MARGIN COMMENTS ON TRUNCATED SUMS OF COHERENT SYSTEMS

Conventions. A mask has period p along x, measured at wafer scale, and complex transmission m(x) = Σ_k M_k exp(2πikx/p). The vacuum wavelength is Λ and the numerical aperture is NA. Pupil coordinates are scaled so that the pupil is the disc |u| ≤ 1. Neighbouring diffraction orders then lie q = Λ/(p NA) apart, along the unit vector e in the x direction. An overbar denotes the complex conjugate.

Premises. The source points s are mutually incoherent, satisfy |s| ≤ 1 and carry weights S(s) ≥ 0 with ∫S ds = 1. The fields add as scalars. The amplitudes M_k do not depend on s. The pupil function P(u) is bounded, vanishes outside the disc, and may be complex inside it, so aberrations and defocus are included.

COMMENT 1. On "the image is a positive quadratic form"

Problem 1. Write the intensity as a quadratic form in the order amplitudes. Show that its matrix is Hermitian with no negative eigenvalue, and that orders which never pass the pupil can be struck out.

Solution. Light from source point s sends order k through the pupil point s + kqe. Apart from a phase factor common to all orders, the field at the wafer is

A_s(x) = Σ_k P(s + kqe) v_k(x), with v_k(x) = M_k exp(2πikx/p).

The common factor has modulus 1 and drops out of |A_s|². Incoherent source points add their intensities:

I(x) = ∫S(s) |A_s(x)|² ds = Σ_k Σ_l T_kl v_k(x) v̄_l(x),

T_kl = ∫S(s) P(s + kqe) P̄(s + lqe) ds.

This T is the matrix of transmission cross coefficients, the TCC matrix. Exchanging k and l conjugates the integrand, so T is Hermitian. For any numbers u_k,

Σ_k Σ_l T_kl u_k ū_l = ∫S(s) |Σ_k P(s + kqe) u_k|² ds ≥ 0.

Hence no eigenvalue is negative. The positivity comes from the source weights and holds for every aberration.

Call order k passed if T_kk > 0. If T_kk = 0, then P(s + kqe) vanishes for almost every source point of nonzero weight. Every T_kl with that k is then zero, and the order leaves the double sum. A passed order needs |k|q ≤ 2, because both s and s + kqe lie in the unit disc. The number N of passed orders is therefore finite, and from here on T is the N × N matrix of passed orders.

COMMENT 2. On "diagonalise the TCC"

Problem 2. Turn the double sum into a sum of coherent images. Find where the complex conjugate belongs.

Solution. By the spectral theorem T has orthonormal eigenvectors φ_n and real eigenvalues, ordered as λ_1 ≥ λ_2 ≥ … ≥ λ_N ≥ 0. In components,

T_kl = Σ_n λ_n φ_n(k) φ̄_n(l).

Insert this into the intensity. The sums over k and l separate into a number and its conjugate:

I(x) = Σ_n λ_n |c_n(x)|², with c_n(x) = Σ_k φ_n(k) v_k(x).

Each term is the image of one coherent system, whose transfer factor for order k is √λ_n φ_n(k).

The eigenvector enters c_n without a conjugate. In the language of inner products, c_n is the component of v along the conjugated vector φ̄_n. Using Σ_k φ̄_n(k) v_k instead would give

Σ_k Σ_l T_kl v̄_k v_l = Σ_k Σ_l T̄_kl v_k v̄_l.

The matrix T̄ belongs to the pupil P̄. The misplaced conjugate therefore computes the image for the opposite sign of every pupil phase, defocus included. For a real T the two expressions agree.

COMMENT 3. On "the bound does not depend on position"

Problem 3. Show that Σ_n |c_n(x)|² has the same value at every x.

Solution. The conjugated vectors φ̄_n are orthonormal because the φ_n are, and there are N of them. They form a basis of the N-dimensional space of order amplitudes. Parseval's identity in that basis reads

Σ_n |c_n(x)|² = Σ_k |v_k(x)|².

A change of x multiplies each v_k by a phase factor of modulus 1. Thus |v_k(x)| = |M_k|, and

Σ_n |c_n(x)|² = Σ_k |M_k|² for every x,

with k running over the passed orders. Moving along the wafer redistributes a fixed total among the coherent systems. This is the step that makes a pointwise estimate uniform.

COMMENT 4. On "drop the small eigenvalues"

Problem 4. Keep the K largest eigenvalues, K < N, and define I_K(x) = Σ_(n≤K) λ_n |c_n(x)|². Bound the error from both sides.

Solution. The difference is the discarded part of the sum:

E_K(x) = I(x) − I_K(x) = Σ_(n>K) λ_n |c_n(x)|².

Every term is nonnegative, so E_K(x) ≥ 0. Every discarded eigenvalue is at most λ_(K+1), so

E_K(x) ≤ λ_(K+1) Σ_(n>K) |c_n(x)|² ≤ λ_(K+1) Σ_n |c_n(x)|².

With the result of Problem 3,

0 ≤ I(x) − I_K(x) ≤ λ_(K+1) Σ_k |M_k|² for every x.

Three points deserve a note.

First, the right side contains the first discarded eigenvalue, not the sum of all discarded ones. The discarded systems share one fixed total Σ_k |M_k|², so they cannot all respond fully at the same position.

Second, if λ_K = λ_(K+1), the choice of eigenvectors to keep is not unique. The proof used orthonormality and ordering, so the bound holds for each choice.

Third, the error has one sign. Let B denote the right side and t an intensity threshold. Where I_K ≥ t, the full image also reaches t. Where I_K < t − B, the full image stays below t. The truncated image leaves the decision open where t − B ≤ I_K < t.

COMMENT 5. On "can the constant be improved?"

Problem 5. Show that no factor smaller than λ_(K+1) serves for all masks with the same passed orders.

Solution. Choose M_k = φ̄_(K+1)(k) for the passed orders and zero for the others. Then Σ_k |M_k|² = 1. At x = 0,

c_n(0) = Σ_k φ_n(k) φ̄_(K+1)(k),

which is 1 for n = K+1 and 0 otherwise. The error there is E_K(0) = λ_(K+1), equal to the bound.

If this mask would need a transmission above 1 in modulus, multiply all M_k by a small enough constant g. Both the error and the bound then scale with |g|², and the equality remains. A smaller factor can hold for a particular mask, but not for all of them.

COMMENT 6. On "a dipole is two coherent systems"

Problem 6. Dense lines run along y. The source has two line-shaped poles on the x axis of the pupil, s_in ≤ |s| ≤ s_out with s_out ≤ 1, filled uniformly. The electric field points along the lines. Assume P = 1 inside the pupil. Let q > 1 and s_in ≤ q − 1 < s_out. Find the TCC matrix and its eigenvalues.

Solution. All waves travel in the xz plane with their electric fields along y. The fields are parallel and add as scalars, at high numerical aperture too.

Take the right pole, s > 0. Order 0 passes at s. Order −1 arrives at s − q and passes if s ≥ q − 1. Order +1 arrives at s + q > 1 and is blocked. Order −2 arrives at s − 2q < −1 and is blocked, as are all higher orders. The fraction of the pole for which order −1 passes is

f = (s_out − q + 1)/(s_out − s_in), with 0 < f ≤ 1.

The left pole is the mirror image, with order +1 in place of −1. Each pole has weight 1/2. In the sequence −1, 0, +1 the rows of T are

( f/2, f/2, 0 )
( f/2, 1, f/2 )
( 0, f/2, f/2 ).

The corner entries vanish because no source point passes both first orders.

The vector (1, 0, −1)/√2 is an eigenvector with eigenvalue f/2. The other two have the form (1, r, 1)/√(2 + r²). The first row gives f(1 + r)/2 = λ, so r = 2λ/f − 1. The second row gives f + r = λr. Eliminating r,

λ² − (1 + f/2)λ + f(1 − f)/2 = 0,

λ_± = ½ [1 + f/2 ± √(1 − f + 9f²/4)].

At λ = f/2 the quadratic equals −f²/2, which is negative. So f/2 lies between the two roots, and the order is

λ_1 = λ_+, λ_2 = f/2, λ_3 = λ_−.

For f = 1 the product of the roots vanishes and λ_3 = 0. The dipole is then exactly two coherent systems. For f < 1 the product is positive and a third system appears. Its origin is the part of each pole that sends order 0 alone through the lens.

COMMENT 7. On "two kernels are enough for dense lines"

Problem 7. An ArF immersion scanner works at Λ = 193 nm and NA = 1.35. The pitch is p = 80 nm, and the dipole of Problem 6 has s_in = 0.7 and s_out = 0.95. The mask has opaque lines and clear spaces of equal width, transmission 0 and 1, with a space centred on x = 0. Keep K = 2 systems. Find the uniform error bound and compare it with the actual error.

Solution. The order spacing is q = 1.79, so q − 1 = 0.787 lies inside the pole and the conditions of Problem 6 are met. The passing fraction is f = 0.652. The eigenvalues are

λ_1 = 1.23, λ_2 = 0.326, λ_3 = 0.0920.

The mask amplitudes follow from integrating over the clear half of the period: M_0 = 1/2 and M_1 = M_(−1) = 1/π. Over the passed orders,

Σ_k |M_k|² = 1/4 + 2/π² = 0.453.

The result of Problem 4 with K = 2 becomes

0 ≤ I(x) − I_2(x) ≤ λ_3 (1/4 + 2/π²) = 0.0416.

Intensities are in units of the clear field: a fully transparent mask has M_0 = 1 and gives I = T_00 = 1.

Restricting the sum to passed orders matters. Over all orders Σ|M_k|² is the mean of |m|², which is 1/2, and the bound would rise to 0.0460.

For the actual error, put θ = 2πx/p and r = 2λ_3/f − 1 = −0.718. One discarded system remains:

E_2(x) = λ_3 (r M_0 + 2M_1 cos θ)²/(2 + r²).

Since λ_3 < f/2, r is negative. With M_0 and M_1 positive, the square is largest at cos θ = −1, the centre of the opaque line. The full intensity, from the matrix of Problem 6, is

I(x) = M_0² + f M_1² + 2f M_0 M_1 cos θ.

At the line centre:
full intensity I = 0.109
two-system intensity I_2 = 0.0723
error E_2 = 0.0362

At the space centre:
full intensity I = 0.524
two-system intensity I_2 = 0.521
error E_2 = 0.00282

The largest error is 87.1 % of the bound. It falls on the dark line, where it removes 33.4 % of the full intensity. A uniform absolute bound is thus no uniform relative bound.

The error rises to a single high peak at the centre of the opaque line, x = 40 nm, and even there stays below the uniform bound. The figure shows E_2(x) over one period with K = 2, for Λ = 193 nm, NA = 1.35, p = 80 nm, s_in = 0.7 and s_out = 0.95. On each side of the space centre the error falls to zero at one position, while the bound keeps the same value throughout.

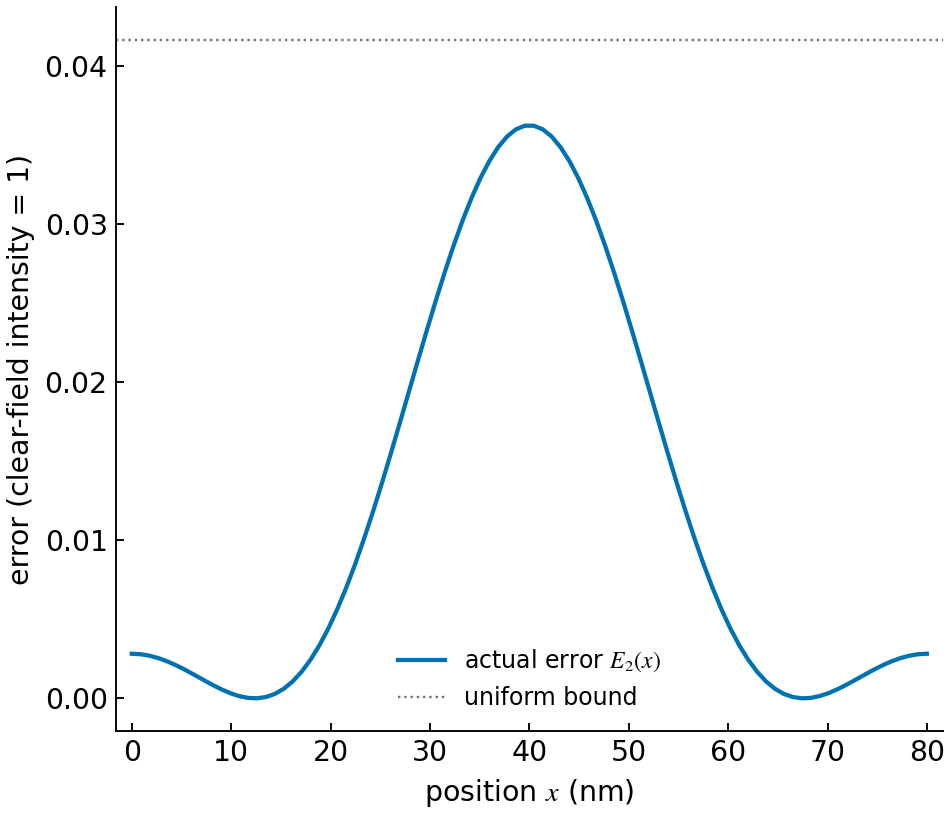

Truncation also changes the shape of the image. The full intensity has no cos 2θ term, because T has zero corners. Expanding the square in E_2 shows that I_2 contains the term

−[2λ_3 M_1²/(2 + r²)] cos 2θ, with amplitude 0.00741.

This component of half the pitch is produced by the truncation alone.

Finally, the eigenvalues show how to remove the error at fixed K = 2. Raise s_in to q − 1 = 0.787 and leave s_out unchanged. Then f = 1 and λ_3 = 0, and the bound forces I_2(x) = I(x) at every x, for every mask of this pitch that meets the stated premises.